## Can the second harmonic of a long-period Ge profile couple the valleys?

**Question.** I want to split the two conduction valleys of a diamond-structure quantum well by letting the Ge content oscillate along the growth axis. A cosine of wave number $2k_0$ needs a period of about two atomic layers, too short for my growth. I can make a periodic train of smooth Ge pulses with a much longer period. Can its second harmonic do the job? Which period and pulse width should I choose, and does the crystal symmetry get in the way?

---

**Answer.** Yes, under three conditions: the second harmonic has wave number $2(2\pi/a-k_0)$, the profile really contains a second harmonic, and something makes the two sublattices inequivalent for the valley coupling. A shear strain $\varepsilon_{xy}$ can do the last. The six problems below build this up.

**Conventions.** The axes $x,y,z$ are the cubic axes, $z$ is the growth axis, and $a$ is the cubic lattice constant. Atomic layers lie at $z_j=ja/4$; even and odd $j$ belong to the two sublattices. The valleys sit at $\pm k_0\hat z$ with $\pi/a<k_0<2\pi/a$, and $k_1=2\pi/a-k_0$. The band is spinless and nondegenerate at the valleys. The Ge potential is treated to first order, with a layer-averaged Ge fraction $x_j$.

The numbers belong to a model well with assumed $a=$ 0.54 nm and $k_0=f\,2\pi/a$, assumed $f=$ 0.85.

### Problem 1. From the Ge profile to the splitting

*Write the valley splitting as a sum over atomic layers.*

**Solution.** Take the valley states $F(z)\psi_\pm(\mathbf r)$, where $\psi_\pm=e^{\pm ik_0z}u_\pm$ are Bloch functions, $\psi_-=\psi_+^*$, and $F$ varies slowly on the scale of a layer. With the common energy as zero, the two-valley Hamiltonian is

$$H=\begin{pmatrix}0&\Delta\\ \Delta^*&0\end{pmatrix},\qquad E_v=2|\Delta| .$$

Let $v_j$ be the change of potential when layer $j$ is replaced entirely by Ge. Its matrix element, with the Bloch functions normalised to one layer, is

$$M_j=\langle\psi_+|v_j|\psi_-\rangle=m_j\,e^{-2ik_0z_j}.$$

This equation defines $m_j$. A layer with Ge fraction $x_j$ and occupation probability $P_j=(a/4)|F(z_j)|^2$ contributes $P_jx_jM_j$, so

$$\Delta=\sum_j P_j\,x_j\,m_j\,e^{-2ik_0z_j}.$$

A translation by a lattice vector that rises by $a/2$ takes layer $j$ to layer $j+2$ and multiplies $M_j$ by $e^{-ik_0a}$. Hence $m_{j+2}=m_j$. Two numbers remain, $m_0$ for even layers and $m_1$ for odd ones.

### Problem 2. What the diamond symmetry says about the sublattices

*Show that $m_0=m_1$ in the unstrained crystal.*

**Solution.** With an atom at the origin, the diamond structure is mapped onto itself by the glide

$$g:\ (x,y,z)\to\left(-x+\tfrac a4,\ y+\tfrac a4,\ z+\tfrac a4\right).$$

It takes layer $j$ to layer $j+1$. Applied twice, it is the lattice translation $(0,a/2,a/2)$.

The glide keeps $k_0\hat z$ fixed, so a nondegenerate state obeys $g\psi_+=s\psi_+$ with $|s|=1$. Applying $g$ twice gives $s^2=e^{-ik_0a/2}$. Complex conjugation gives $g\psi_-=s^*\psi_-$. Therefore

$$M_{j+1}=\langle g^{-1}\psi_+|v_j|g^{-1}\psi_-\rangle=s^2M_j=e^{-ik_0a/2}M_j .$$

The factor $e^{-2ik_0z_j}$ changes by this same amount from one layer to the next. Hence $m_{j+1}=m_j$.

The fourfold screw, a quarter turn with a rise of $a/4$, leads to the same rule. It equals $g$ following the diagonal mirror $d:(x,y,z)\to(y,x,z)$. Since $d^2=1$, the screw eigenvalue is $\pm s$, and its square is again $e^{-ik_0a/2}$.

### Problem 3. What shear changes

*Find how $\varepsilon_{xy}$ enters the layer sum.*

**Solution.** The glide reverses $x$, so it turns a crystal with strain $\varepsilon_{xy}$ into one with $-\varepsilon_{xy}$. The screw does the same, because $d$ leaves $\varepsilon_{xy}$ unchanged. Neither is a symmetry of the sheared crystal, and $m_0$ and $m_1$ may differ. Write

$$m_j=W\left[1+(-1)^j\eta\right],\qquad \eta=\frac{1-\rho}{1+\rho},\qquad \rho=\frac{m_1}{m_0}.$$

The glide still relates the two crystals: $M_{j+1}(-\varepsilon_{xy})=e^{i\varphi}M_j(\varepsilon_{xy})$, with one phase $\varphi$ for all layers. Dividing the relation for $j=0$ by that for $j=1$ gives

$$\rho(-\varepsilon_{xy})=\frac1{\rho(\varepsilon_{xy})}\quad\Rightarrow\quad \eta(-\varepsilon_{xy})=-\eta(\varepsilon_{xy}).$$

For a smooth dependence on strain the lowest term is linear,

$$\eta=\kappa\,\varepsilon_{xy},$$

where $\kappa$ is a complex, dimensionless coefficient. Symmetry permits it but does not fix its size. To this order $W$ keeps its unstrained value, and the phases of $\psi_\pm$ can be chosen to make it positive.

A systematic sublattice imbalance in the Ge content acts similarly. If $x_j=X(z_j)[1+(-1)^j\beta]$ in an unstrained crystal, $\beta$ takes the place of $\eta$. Random Ge placement with equal means on both sublattices does not supply such a term on average: $\Delta$ is linear in $x_j$, so its mean is the value for the mean profile.

### Problem 4. Two resonances

*For $x(z)=\bar x+A\cos(qz)$ with $0\le q\le4\pi/a$, find the resonant wave numbers and the line shape. Use a Gaussian density $|F|^2$ of standard deviation $\sigma$.*

**Solution.** On the layers, $(-1)^j=e^{i4\pi z_j/a}$. Since $2k_0-4\pi/a=-2k_1$, the sum becomes

$$\Delta=W\sum_jP_jx_j\left[e^{-2ik_0z_j}+\eta\,e^{2ik_1z_j}\right].$$

The first term is the direct channel and the second is the Umklapp channel. For the Gaussian density, Poisson summation gives

$$\sum_jP_je^{ipz_j}=\sum_{n=-\infty}^{\infty}\exp\left[-\tfrac12\sigma^2\left(p+\tfrac{8\pi n}{a}\right)^2\right].$$

A term counts when its total wave number $p$ is within about $1/\sigma$ of a multiple of $8\pi/a$. For a density wide enough to separate the resonances, I keep the one matching exponential of the cosine. It carries the amplitude $A/2$, and $E_v=2|\Delta|$ removes the factor $1/2$:

$$E_v\simeq WA\,e^{-\sigma^2(q-2k_0)^2/2}\quad(q\approx2k_0),$$

$$E_v\simeq W|\eta|A\,e^{-\sigma^2(q-2k_1)^2/2}\quad(q\approx2k_1).$$

Both are linear in $A$. For the model crystal the periods are:

| Channel | $q$ | Period (nm) | Peak $E_v$ |
|---|---|---|---|
| direct | $2k_0$ | 0.318 | $WA$ |
| Umklapp | $2k_1$ | 1.80 | $W\lvert\eta\rvert A$ |

The Umklapp period is the convenient one, but its peak vanishes with $\eta$. This is the symmetry obstacle you asked about.

Sliding the cosine along $z$ multiplies the one retained exponential by a phase. The splitting at resonance therefore does not depend on where the crests lie within the well.

### Problem 5. How much second harmonic does a pulse train contain?

*Pulses of height $x_p$ and standard deviation $w$ repeat with period $\Lambda$. Find the harmonics, and the width that maximises the second at fixed $x_p$ and $\Lambda$.*

**Solution.** Set $Q=2\pi/\Lambda$ and

$$x(z)=\sum_n x_p\,e^{-(z-n\Lambda)^2/2w^2}=\bar x+\sum_{m\ge1}A_m\cos(mQz).$$

The integral over one period of the whole train equals the integral of one pulse over all $z$:

$$A_m=\frac2\Lambda\int_{-\infty}^{\infty}x_p\,e^{-z^2/2w^2}\cos(mQz)\,dz=\frac{2\sqrt{2\pi}\,w}{\Lambda}\,x_p\,e^{-(mQw)^2/2}.$$

For $m=2$ the dependence on width is $w\,e^{-2Q^2w^2}$. Its derivative vanishes at

$$w=\frac1{2Q}=\frac{\Lambda}{4\pi},\qquad A_2=\frac{e^{-1/2}}{\sqrt{2\pi}}\,x_p .$$

So the best $A_2$ is 0.242 of the pulse height. Doubling the width from there multiplies $A_2$ by $2e^{-3/2}=$ 0.446.

Being non-sinusoidal is not sufficient. If the profile has half-wave antisymmetry, $x(z+\Lambda/2)-\bar x=-[x(z)-\bar x]$, then shifting by $\Lambda/2$ must reverse every harmonic. It multiplies harmonic $m$ by $(-1)^m$, so all even harmonics vanish. A square wave with equal high and low sections belongs to this class. Narrow pulses with wide gaps do not.

### Problem 6. Your long-period profile

*Choose the period so that the second harmonic meets the Umklapp resonance. Find the splitting and the tolerance on the period.*

**Solution.** The condition $2Q=2k_1$ gives

$$\Lambda=\frac{2\pi}{k_1}=\frac{a}{1-f}.$$

This is 3.60 nm, twice the Umklapp period. The best pulse width is $w=\Lambda/4\pi=$ 0.286 nm.

Combining Problems 3, 4 and 5,

$$\boxed{E_v=W\,|\kappa\,\varepsilon_{xy}|\,A_2=\frac{e^{-1/2}}{\sqrt{2\pi}}\;W\,|\kappa\,\varepsilon_{xy}|\,x_p}$$

for the best width, at resonance.

For an example take assumed coupling parameters $W=$ 0.5 eV and $|\kappa|=$ 5, an assumed density width $\sigma=$ 4 nm, a pulse height $x_p=$ 0.1, and a shear strain $\varepsilon_{xy}=$ 0.005. Then

- the sublattice contrast is $|\eta|=$ 0.0250;
- the second harmonic is $A_2=$ 0.0242;
- the splitting is $E_v=$ 0.302 meV.

As a check, I evaluated the layer sum numerically for the full pulse train, with both channels and all harmonics present. It gives 0.302 meV. With $\varepsilon_{xy}=0$ the same sum falls below one ten-thousandth of this value.

The second harmonic is doing the work. Replace the train by a pure cosine of the same long period, swinging between 0 and $x_p$, and keep the shear. The sum again falls below one ten-thousandth of the pulse-train result.

**The price of the longer period.** A cosine at the Umklapp period itself, also swinging between 0 and $x_p$, has amplitude $x_p/2$. Your train produces $2A_2/x_p=$ 0.484 times its splitting. You double the period and give up about half of the signal.

The valley splitting $E_v$ from the Umklapp channel is plotted against the period $\Lambda$ for the pulse train and for the pure cosine, with the pulse width held at $w=$ 0.286 nm and with $\sigma=$ 4 nm, $W=$ 0.5 eV, $|\eta|=$ 0.0250 and $x_p=$ 0.1 for both. Both profiles respond near the Umklapp period of 1.80 nm, but only the pulse train has a second peak near 3.60 nm, where its second harmonic meets the resonance.

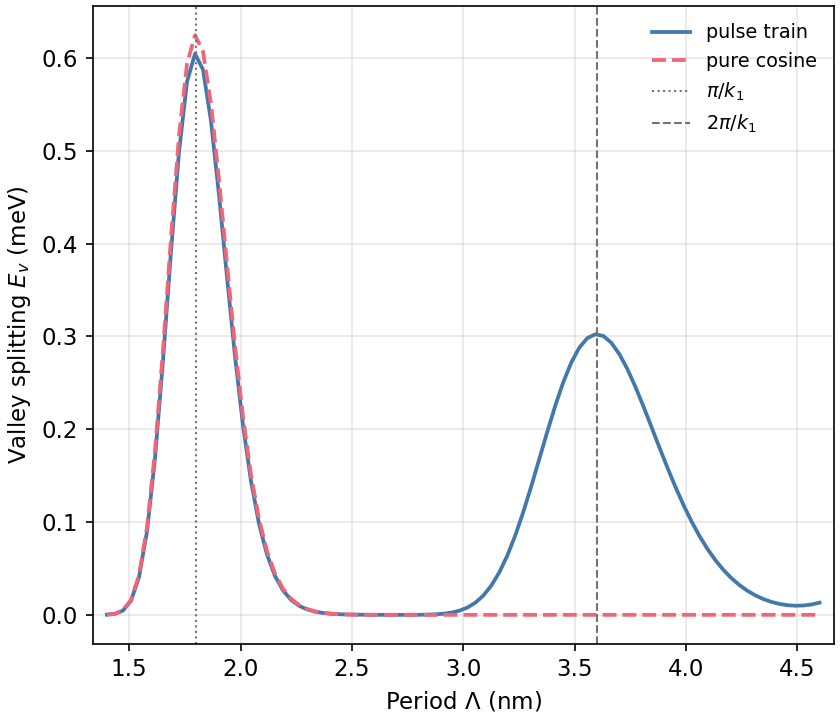

**The tolerance.** For a slightly wrong period and a fixed $A_2$, the line shape of Problem 4 gives the factor $e^{-2\sigma^2(Q-k_1)^2}$. It equals one half at

$$Q=k_1\pm\frac{\sqrt{2\ln2}}{2\sigma}.$$

For the model well these limits correspond to periods of 3.32 nm and 3.93 nm. A wider electron density samples more periods and narrows this window in proportion to $1/\sigma$ when expressed in $Q$.

So the recipe is: set the period to $2\pi/k_1$, make the pulses smooth with $w=\Lambda/4\pi$, and provide the shear. Within first order and at resonance, the splitting then grows linearly with both the pulse height and $\varepsilon_{xy}$.